**The result.** Identical spherical Fe₃O₄ particles sit on a simple cubic superlattice in a nonmagnetic matrix. Their moments $\mu$ are fixed in size and parallel. With $v$ the volume per site, $M=\mu/v$ is the mean magnetisation. In SI units, for an ellipsoidal sample magnetised along a principal axis with demagnetising factor $N$,

$$H_{loc}=H_{ext}-NM+\tfrac13M .$$

At lower site symmetry a term $\Lambda\mathbf M$ is added, where

$$\Lambda_{ij}=\frac{v}{4\pi}\sum_{\mathbf r\neq0}\frac{3r_ir_j-r^2\delta_{ij}}{r^5},$$

summed over lattice vectors in a growing sphere.

**On "local".** $H_{loc}$ is the field averaged over one particle, without that particle's own field. Outside a uniformly magnetised ball the field is that of a central point dipole. Its components are harmonic, so their mean over another ball equals their value at the centre. Point dipoles therefore suffice.

**On "$+M/3$".** Draw a sphere around the site, large against the spacing and small against the sample. Treat the dipoles beyond it as a continuum. The full body would give $-NM$. Removing the ball removes its contribution $-M/3$, which leaves $-NM+M/3$.

**On "vanishes shell by shell".** Twofold rotations about the cube axes cancel the sums of $r_ir_j$ with $i\ne j$. Threefold rotations make the sums of $x^2$, $y^2$ and $z^2$ equal, each a third of the sum of $r^2$. Hence $\Lambda=0$.

**On "lower symmetry".** Let the spacing be $c$ along $z$ and $a$ along $x$ and $y$, with $t=c/a$. Since $\Lambda$ is traceless, $\Lambda=\mathrm{diag}(-\lambda/2,-\lambda/2,\lambda)$. To find $\lambda$, stack wide planes of moments along $z$ into a plate with $N=1$.

- A site's own plane gives $-t\sigma M$, with $\sigma$ a pure number.
- Another plane at distance $d$ is a dipole layer. Each Fourier component of its potential jumps by $\mu/a^2$, half on either side, so the field above a lattice site is $(\mu/2a^2)\sum_{G\ne0}Ge^{-Gd}$.

Summing over all planes,

$$-\tfrac23+\lambda=-t\sigma+2\pi tF(t),\qquad F(t)=\sum_{(m,n)\ne(0,0)}\frac{g}{e^{2\pi gt}-1},$$

with $g=\sqrt{m^2+n^2}$. The cubic case $\lambda(1)=0$ fixes $\sigma=\tfrac23+2\pi F(1)$, so

$$\lambda(t)=\tfrac23(1-t)+2\pi t\,[F(t)-F(1)] .$$

$F$ falls with $t$, so stretching makes $\lambda$ negative.

## Question: what does one change do to the local field?

The reference is a wide cubic plate with normal $z$ and moments along $x$, so $N=0$ and $H_{loc}=H_{ext}+M/3$. The model assumes a particle diameter of 10 nm, a particle magnetisation of 4 × 10⁵ A/m and a spacing of 13 nm. Then $M$ = 9.53 × 10⁴ A/m. $H_{ext}$ keeps its size and points along the moments. Each change below starts from the reference, and the field is taken along the moments.

**1. The plate becomes a sphere.**
*Reasoning:* surface poles now oppose the magnetisation, so the field falls.
*Calculation:* $N$ rises from 0 to $1/3$. The change is $-M/3$ = −3.18 × 10⁴ A/m.

**2. The moments turn to the plate normal.**
*Reasoning:* the poles now cover both faces, so the fall is larger.
*Calculation:* $N$ rises from 0 to 1. The change is $-M$ = −9.53 × 10⁴ A/m.

**3. The cubic spacing grows to 14 nm.**
*Reasoning:* the symmetry stays cubic, but the moments are diluted, so the positive Lorentz term shrinks.
*Calculation:* $M\propto a^{-3}$. The change is −6330 A/m.

**4. The lattice is stretched along $z$ to $c/a$ = 1.05, at constant volume per site.**
*Reasoning:* in units of $\mu/4\pi$, the nearest neighbours give $4/a^3$ along $x$, $-2/a^3$ along $y$ and $-2/c^3$ along $z$. Their sum $2/a^3-2/c^3$ is positive for $c>a$, so a rise is expected.
*Calculation:* $\lambda$ = −0.0486. The change is $-\lambda M/2$ = 2320 A/m.

**5. The same stretch is made along $x$, parallel to the moments.**
*Reasoning:* the head-to-tail neighbours recede and the side neighbours approach, so the sign reverses.
*Calculation:* the change is $\lambda M$ = −4640 A/m, twice the size of change 4.

The change in $H_{loc}$ from the cubic reference is plotted against $c/a$, with $c$ the spacing along the distorted axis, at fixed $H_{ext}$ and constant volume per site (particle diameter 10 nm, particle magnetisation 4 × 10⁵ A/m, cubic spacing 13 nm). Both curves cross zero at the cubic lattice, and compression reverses the sign of each change. At every ratio the change for distortion along the moments is opposite in sign to the other and twice as large.

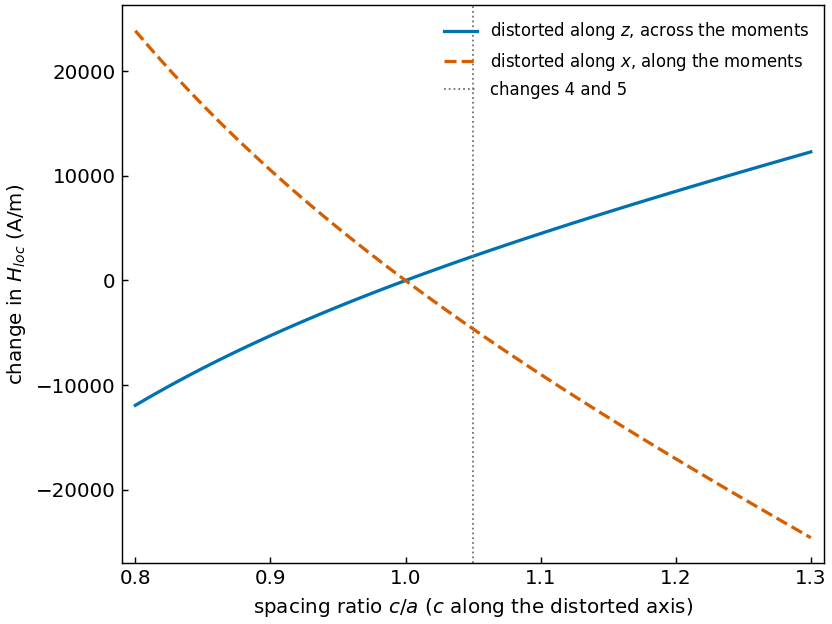

**On "anisotropy".** Each pair counts once, so the dipolar energy density is $-\tfrac12\mu_0\mathbf M\cdot\mathbf H_{dip}$. With $\theta$ the angle between the moments and the stretched axis, the lattice part is

$$e=-\tfrac12\mu_0M^2\lambda+K\sin^2\theta,\qquad K=\tfrac34\mu_0M^2\lambda .$$

For the stretch in changes 4 and 5, $K$ = −417 J/m³. The negative sign means that this part favours moments perpendicular to the stretched axis.